Resistivity of dilute antisites under the Friedel sum rule

1. Result, premises and conventions

An antisite is an atom on a site that belongs to the other species of an ordered compound, such as Al on a Cu site of CuAl₂. We represent the ordered compound by a free-electron gas and each antisite by a potential embedded in that gas. In SI units the antisites then cause the residual resistivity

ρ = [4πħc/(z e² k_F)] S,  with  S = Σ (l+1) sin²(η_l − η_(l+1)),  (1)

and the phase shifts obey the Friedel sum rule

(2/π) Σ (2l+1) η_l = ΔZ.  (2)

Sums run over l = 0, 1, 2, … The η_l in (1) and (2) are the phase shifts of one defect at the Fermi wave number k_F, and the electron charge is −e. Both z and c are counted per atom of the compound, all species included: with n_a atoms per unit volume, the electron density is n = z n_a and the defect density is n_d = c n_a. The valence difference ΔZ is the valence of the defect atom minus that of the atom it replaces, so eΔZ is the extra ionic charge to be screened.

Both derivations start from five premises.

P1. The host is a gas of independent electrons at zero temperature, with energy ε = ħ²k²/(2m), speed v = ħk/m and two spin states. The occupied states fill a sphere, so n = k_F³/(3π²).

P2. The defect, together with its screening charge, acts on an electron through a fixed, spin-independent, spherically symmetric potential V(r). This potential is bounded and vanishes beyond a finite radius.

P3. The screened defect is neutral: it gathers ΔZ extra electrons, and the gas far from it keeps the k_F of the host. The surrounding ions are not displaced.

P4. The defects lie at random positions and scatter independently. We work to first order in c, with a mean free path Λ that satisfies k_FΛ ≫ 1.

P5. The sample is a uniform bulk conductor in a weak, static electric field E, and the response is taken to first order in E. There is no magnetic field and no other source of scattering.

Partial waves. Write a state of angular momentum l as u_l(r)/r times a spherical harmonic, and set U = (2m/ħ²)V. With primes for derivatives with respect to r, the Schrödinger equation becomes

u_l″ = [l(l+1)/r² + U − k²] u_l.  (3)

We take the real solution that starts as r^(l+1) at the origin, normalised so that at large r

u_l → sin φ_l,  with  φ_l = kr − lπ/2 + η_l(k).  (4)

Equation (4) leaves multiples of π in η_l open. We fix them by requiring η_l to grow continuously from zero as the potential is switched on from zero. Adding π to a phase shift leaves (1) unchanged but alters (2), so this convention is part of the sum rule.

The scattering state that belongs to an incident plane wave of unit density and wave vector k is

ψ_k = Σ (2l+1) i^l exp(iη_l) [u_l(r)/(kr)] P_l(cos θ),  (5)

where θ is measured from the direction of k. For V = 0 this is the expansion of the plane wave itself. The factor exp(iη_l) makes the incoming spherical wave of each term the same as in the plane wave.

We need two integrals of Legendre polynomials over the solid angle ω. The first is

∫ P_l² dω = 4π/(2l+1),  (6)

with polynomials of different order orthogonal. The second follows from (6) and the recurrence (2l+1) cos θ P_l = (l+1) P_(l+1) + l P_(l−1):

∫ P_l P_(l+1) cos θ dω = 4π(l+1)/[(2l+1)(2l+3)].  (7)

By the same recurrence, the integral of cos θ times two Legendre polynomials vanishes unless their orders differ by one.

2. First route: collision rates and level counting

This route works with the wave far from the defect. It finds the rate at which electrons are deflected, puts that rate into the Boltzmann equation, and obtains the sum rule by counting levels in a large sphere.

Step 1. The scattering amplitude. At large r, the outgoing part of term l in (5) is (2l+1) P_l exp(2iη_l) exp(ikr)/(2ikr). The plane wave has the same outgoing part with η_l = 0. Their difference is the scattered wave A(θ) exp(ikr)/r. Since [exp(2iη) − 1]/(2i) = exp(iη) sin η,

A(θ) = (1/k) Σ (2l+1) exp(iη_l) sin η_l P_l(cos θ).  (8)

The differential cross section is |A|².

Step 2. The transport cross section. Define

σ_tr = ∫ |A(θ)|² (1 − cos θ) dω.  (9)

In the part without cos θ, orthogonality removes all cross terms, and (6) gives

∫ |A|² dω = (4π/k²) Σ (2l+1) sin²η_l.

In the part with cos θ, the terms that survive pair l with l+1. Each pair occurs together with its complex conjugate, and (7) gives

∫ |A|² cos θ dω = (4π/k²) Σ 2(l+1) sin η_l sin η_(l+1) cos(η_l − η_(l+1)).

To combine the two parts, use the regrouping

Σ (2l+1) b_l = Σ (l+1)(b_l + b_(l+1)),  (10)

which holds for an absolutely convergent sum because b_l appears on the right once with weight l+1 and once with weight l. With b_l = sin²η_l, the coefficient of l+1 in the difference of the two parts has the form

sin²α + sin²β − 2 sin α sin β cos(α − β) = sin²(α − β),

where α = η_l and β = η_(l+1). At the Fermi surface we therefore have

σ_tr = (4π/k_F²) S.  (11)

Step 3. The Boltzmann equation. Let the occupation of the plane wave k be f = f₀(ε) + δf(k), where f₀ is the Fermi step. By P4, an electron is scattered into the solid angle dω₁ around a new wave vector k₁ at the rate n_d v |A|² dω₁. The potential is static, so the energy is conserved. The rate depends on the angle θ between k and k₁ and is the same for the reverse process. The Pauli factors then cancel between gain and loss:

f(k₁)[1 − f(k)] − f(k)[1 − f(k₁)] = δf(k₁) − δf(k).

The field changes the wave vector at the rate −eE/ħ. To first order in E, the steady state obeys

−e vE cos γ (∂f₀/∂ε) = n_d v ∫ |A(θ)|² [δf(k₁) − δf(k)] dω₁,  (12)

where γ is the angle between k and the field.

The left side is proportional to cos γ, so we try δf = B(ε) cos γ. If χ is the azimuth of k₁ around k, the angle γ₁ between k₁ and the field satisfies

cos γ₁ = cos γ cos θ + sin γ sin θ cos χ.

The last term integrates to zero over χ. The right side of (12) becomes −δf/τ, with

1/τ = n_d v σ_tr.  (13)

The trial form thus solves (12), and δf = eτ vE cos γ (∂f₀/∂ε).

Step 4. The current. The current density along the field is

j = −2e ∫ v cos γ δf d³k/(2π)³,

where the factor 2 counts spin. At zero temperature −∂f₀/∂ε = δ(ε − ε_F). The angular integral of cos²γ is 4π/3, and the radial integral of k²v² δ(ε − ε_F) is k_F³/m. Hence

j = e²τE k_F³/(3π²m) = (ne²τ/m) E.

Inserting (13), with mv = ħk_F at the Fermi surface, gives

ρ = m/(ne²τ) = ħk_F n_d σ_tr/(ne²).  (14)

With n_d/n = c/z and the cross section (11), this is (1).

Step 5. The sum rule. Put one defect at the centre of a sphere of large radius R with a hard wall, so that u_l(R) = 0. By Sturm's oscillation theorem, the number of radial levels below ε_F in channel l equals the number of zeros that the solution of (3) at k = k_F has between the origin and the wall. This count includes any bound levels.

For V = 0 the number of zeros is the integer part of (k_F R − lπ/2)/π. Now switch the potential on. A zero cannot appear or vanish in the interior, because there u_l and u_l′ would have to vanish together, which would make u_l zero everywhere. Zeros therefore enter or leave through the wall, one each time φ_l(R) passes a multiple of π. With our convention for η_l, the number of levels is

N_l = integer part of [(k_F R − lπ/2 + η_l)/π].  (15)

The steps of this function depend on the position of the wall. We remove them by averaging R over an interval of length π/k_F, which turns the integer part into its argument minus 1/2. The average of N_l then exceeds its value without the defect by η_l/π.

Each radial level holds 2(2l+1) electrons, and by P3 the Fermi energy stays at its host value. The defect thus adds (2/π) Σ (2l+1) η_l electrons. Setting this equal to ΔZ, as P3 requires, gives (2).

3. Second route: force balance and displaced charge

This route works with the electron density |ψ_k|². It finds the force that drifting electrons exert on a defect, balances that force against the field, and obtains the sum rule by integrating the density around the defect.

Step 1. The force from one scattering state. A defect at position r₀ has the interaction energy ∫ |ψ_k|² V(r − r₀) d³r with the state ψ_k. The force on the defect is minus the derivative of V with respect to r₀, averaged over the state, which is the average of +∇V. By axial symmetry it points along k. For unit incident density its component in that direction is

G(k) = ∫ |ψ_k|² V′(r) cos θ d³r.  (16)

Insert (5). The factor cos θ again selects the pairs l, l+1. Write δ_l = η_l − η_(l+1). The phase factors of one pair and of its complex conjugate add up to

i exp(−iδ_l) − i exp(iδ_l) = 2 sin δ_l.

The factor (2l+1)(2l+3) cancels the denominator of (7), and the r² of the volume element cancels the 1/r² of the two radial functions. What remains is

G = (8π/k²) Σ (l+1) sin δ_l ∫ V′ u_l u_(l+1) dr,  (17)

with the radial integral taken from 0 to ∞.

Step 2. The radial integral. This integral can be done without knowing V. Put p = l+1, u = u_l and w = u_(l+1). By (3),

u″ = [p(p−1)/r² + U − k²] u,
w″ = [p(p+1)/r² + U − k²] w.

Define g = u′ − pu/r. Differentiating once and eliminating u″ gives

g′ = (p²/r² + U − k²) u − pu′/r.

Differentiating again, eliminating u″ once more and collecting the terms into g gives

g″ = [p(p+1)/r² + U − k²] g + U′u.  (18)

So g obeys the same equation as w, apart from the source term U′u. Multiply (18) by w and subtract g times the equation for w:

(wg′ − w′g)′ = U′uw.

At the origin wg′ − w′g vanishes, since w starts as r^(l+2) and g is finite there. At large r, equation (4) gives g → k cos φ_l and w → −cos(φ_l − δ_l), so that

wg′ − w′g → k² [cos(φ_l − δ_l) sin φ_l − sin(φ_l − δ_l) cos φ_l] = k² sin δ_l.

Integrating from 0 to ∞ and restoring V = ħ²U/(2m) yields

∫ V′ u_l u_(l+1) dr = (ħ²k²/2m) sin δ_l.  (19)

This supplies a second factor sin δ_l in (17). At the Fermi surface,

G(k_F) = (4πħ²/m) S.  (20)

Step 3. The force from the drifting gas. We describe the current-carrying state by a drift velocity v_d: the wave vectors of the incident waves fill a Fermi sphere displaced by s = m v_d/ħ. The current density is then j = −e n v_d.

The undisplaced sphere exerts no net force, because the contributions of k and −k cancel. Filled bound levels exert none either, because their density is spherically symmetric. To first order in s, the displacement adds a layer of thickness s cos γ to the Fermi surface, where γ is now the angle from the drift direction. On the rear half this thickness is negative, which means that states are emptied. Each state in the layer contributes the force G cos γ along the drift. Counting both spins, the force on one defect is

F = [2k_F² s G(k_F)/(2π)³] ∫ cos²γ dω = n s G(k_F)/k_F.

With (20) this becomes

F = 4πħ n S v_d/k_F.  (21)

Step 4. Momentum balance. By Ehrenfest's theorem, the momentum of the electrons changes at a rate equal to the total force on them. Per unit volume, the field supplies −enE. By P4 the reaction forces of the defects add, and they supply −n_d F. In the steady state, with all components taken along one axis,

−enE − n_d F = 0.  (22)

Insert (21) and v_d = −j/(en):

E = [4πħ n_d S/(n e² k_F)] j.

With n_d/n = c/z, this is (1).

Step 5. The sum rule. Let a subscript k denote a derivative with respect to the wave number, and write u for u_l. Differentiating (3) gives

u_k″ = [l(l+1)/r² + U − k²] u_k − 2ku.

Combining this with (3) gives (u′u_k − u u_k′)′ = 2ku². The bracket vanishes at the origin. At a large radius R we evaluate it with (4), using ∂φ_l/∂k = R + dη_l/dk, and find

∫ u² dr = (R + dη_l/dk)/2 − sin(2φ_l)/(4k),  (23)

where the integral runs from 0 to R and φ_l is taken at R. Here R is the radius of a region of integration, and the waves extend beyond it. Subtract the same expression for the free solution u₀, which has η_l = 0:

∫ (u² − u₀²) dr = (1/2) dη_l/dk − sin η_l cos(2kR − lπ + η_l)/(2k).  (24)

The functions √(2/π) u are normalised to a delta function in k. The extra number of continuum electrons inside R in channel l is therefore 2(2l+1)(2/π) times the integral of (24) over k from 0 to k_F.

Assume that the potential has no bound or half-bound state at zero energy. Then sin η_l/k stays finite as k → 0, and by the Riemann–Lebesgue lemma the oscillating term of (24) integrates to zero as R → ∞. The first term gives

ΔN_l(continuum) = (2/π)(2l+1) [η_l(k_F) − η_l(0)].  (25)

Under the same assumption, Levinson's theorem states that η_l(0) = πB_l, where B_l is the number of bound radial levels in channel l. These levels hold 2(2l+1)B_l electrons, which cancels the term with η_l(0) in (25). The total displaced number is (2/π) Σ (2l+1) η_l(k_F), and P3 turns this into (2).

4. What each route assumes

Both routes use P1 to P5 and the partial-wave relations (3) to (7). Spherical symmetry, of the Fermi surface in P1 and of the potential in P2, makes l a good quantum number and lets one set of phase shifts describe every direction of incidence. Neither route expands in V, so (1) and (2) hold for any strength of a potential that satisfies P2. Neutrality, P3, enters the last step of the sum rule and plays no part in the form of S.

For the resistivity, the first route assumes that the state of the gas is described by occupations of plane waves, and that these change through separate, uncorrelated collisions with rates set by the cross section of one defect. This is the content of (12). It does not assume the shape of the distribution: the form δf ∝ cos γ and the relaxation time (13) come out of the solution. It uses the wave function far from the defect and takes no derivative of V.

For the sum rule, the first route assumes that the number of electrons gathered by a defect can be found in a large closed sphere, averaged over the position of the wall. Bound levels are included in the count of zeros and need no separate treatment.

For the resistivity, the second route assumes the shape of the distribution. The waves incident on every defect fill a rigidly displaced Fermi sphere, and that same sphere carries the mean current. It needs no collision rate, cross section or relaxation time. It uses the wave function inside the defect and the gradient of V, in which a step counts as a delta function.

For the sum rule, the second route uses continuum states in infinite space and needs no wall. It assumes that there is no state at the zero-energy threshold, and it relies on Levinson's theorem to account for the bound electrons.

The two sets of assumptions are consistent with each other. The solution δf of the first route is the first-order change of a Fermi sphere displaced by −eτE/ħ, which is the distribution that the second route assumes. Comparison of (11) with (20) also gives G = ħk_F v σ_tr. The force on the defect is thus the incident flux v, times the momentum ħk_F of an electron, times the transport cross section.

5. What the sum rule fixes

Equation (2) is one condition on many phase shifts, so it constrains S without determining it. Suppose that a single channel L carries all the screening charge. Then (2) gives η_L = πΔZ/[2(2L+1)]. This phase shift appears in two terms of S, with weights L and L+1, so

S = (2L+1) sin²(πΔZ/[2(2L+1)]).  (26)

For ΔZ = 2, screening in the s channel gives η₀ = π and S = 0. Screening in the p channel gives η₁ = π/3 and S = 9/4. For this valence difference the sum rule by itself therefore sets no positive lower bound on ρ.

It does set an upper bound if no phase shift is negative. For y ≥ 0 we have sin²y ≤ Cy, where C is the maximum of sin²y/y. The maximum lies at the first positive root of tan y = 2y, which is y = 1.17, and its value is C = 0.725. For phase shifts that are not negative, |η_l − η_(l+1)| ≤ η_l + η_(l+1). The regrouping (10) and the sum rule (2) then give

S ≤ C Σ (2l+1) η_l = CπΔZ/2.  (27)

For ΔZ = 2 the bound is S ≤ 2.28.

6. A model of Al antisites in CuAl₂

We assume that each Cu atom gives 1 electron to the gas and each Al atom gives 3, that the volume per atom is 1/n_a = 15 Å³, and that m is the free-electron mass. All numbers below belong to this model. They are not measured properties of CuAl₂.

A formula unit has 7 electrons and 3 atoms, so z = 7/3. An Al atom on a Cu site has ΔZ = 2. The electron density is n = 1.56 × 10²³ cm⁻³, which gives k_F = 16.6 nm⁻¹ and ε_F = 10.5 eV.

If Al occupies a fraction x of the Cu sites, the composition is Cu_(1−x)Al_(2+x). One site in three is a Cu site, so c = x/3, and the atomic fraction of Al is 2/3 + c. We take x = 3 %, which makes c = 1.0 %. Equation (1) then reads

ρ = S × 1.33 μΩ cm.

By (27), any potential in this model that satisfies the sum rule with no negative phase shift gives ρ ≤ 3.03 μΩ cm.

To obtain individual phase shifts we assume a square well: V = −V₀ for r < a and V = 0 outside. Inside the well, u_l is proportional to r j_l(qr), with q² = k² + (2m/ħ²)V₀. Outside,

u_l = kr [cos η_l j_l(kr) − sin η_l y_l(kr)].

Here j_l and y_l are the spherical Bessel functions, with the sign convention y₀(t) = −(cos t)/t. Put X = k_F a and Q = qa, with q taken at the Fermi energy. Matching the logarithmic derivatives at r = a, and using dj_l/dt = (l/t) j_l − j_(l+1) and the same relation for y_l, gives

tan η_l = [Q j_l(X) j_(l+1)(Q) − X j_(l+1)(X) j_l(Q)] / [Q y_l(X) j_(l+1)(Q) − X y_(l+1)(X) j_l(Q)].  (28)

For a chosen radius, we adjust V₀ until the phase shifts (28) satisfy (2), and then evaluate (1). The sums are carried to l = 8. The reference radius is that of a sphere with the volume of one atom, r_a = 1.53 Å. The table gives the results for a = r_a and for two other assumed radii, with phase shifts in radians.

a/r_a | V₀ (eV) | η₀ | η₁ | η₂ | S | ρ (μΩ cm)
0.8 | 9.68 | 0.869 | 0.627 | 0.072 | 0.628 | 0.834
1 | 5.37 | 0.584 | 0.578 | 0.142 | 0.406 | 0.540
1.2 | 3.25 | 0.398 | 0.474 | 0.209 | 0.237 | 0.315

For a = r_a, the s, p and d channels hold 0.372, 1.10 and 0.453 of the 2 screening electrons. The term 2 sin²(η₁ − η₂) supplies 88 % of S. The strength parameter a√(q² − k²) is 1.82. It lies between π/2, where a square well binds its first s level, and π, where it binds its first p level, so this well has one bound level. That level holds two electrons. By (25) the s continuum contributes −1.63 electrons, and the two together make up the s-channel total.

The two routes can be followed separately for this well. In the first, integrating (9) over angle with the amplitude (8) gives σ_tr = 1.84 Å², and (14) gives ρ = 0.540 μΩ cm. The mean free path is Λ = 1/(n_d σ_tr) = 81.4 nm, so k_FΛ = 1400, as P4 requires. In the second, V′ = V₀ δ(r − a), so (16) reduces to an integral of |ψ_k|² cos θ over the surface of the well. It gives G = 38.9 eV Å², and the force balance (22) gives ρ = 0.540 μΩ cm.

All three wells in the table screen the same charge, yet the narrowest gives 2.7 times the resistivity of the widest. In this model the valence difference fixes the depth of the well once its radius is chosen, and the radius remains an input on which the resistivity per antisite depends.

Equations (26) and (27) show how much freedom the sum rule leaves beyond the choice of radius: the figure plots S against ΔZ for screening by the s, p or d channel alone, together with the upper bound for phase shifts that are not negative. Each single-channel curve touches the bound where its phase shift equals 1.17. At ΔZ = 2 the same screening charge gives anything from S = 0 in the s channel to S = 9/4 in the p channel, while the three square wells, which spread the charge over several channels, lie between 0.237 and 0.628, well below the bound of 2.28.

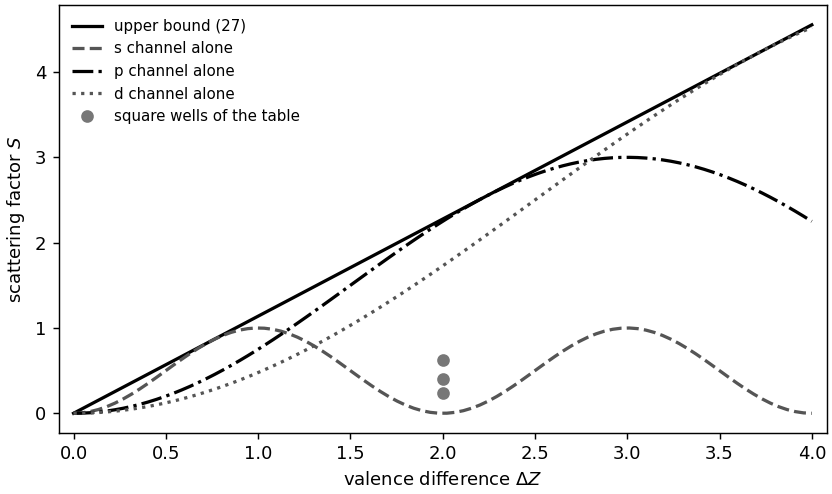

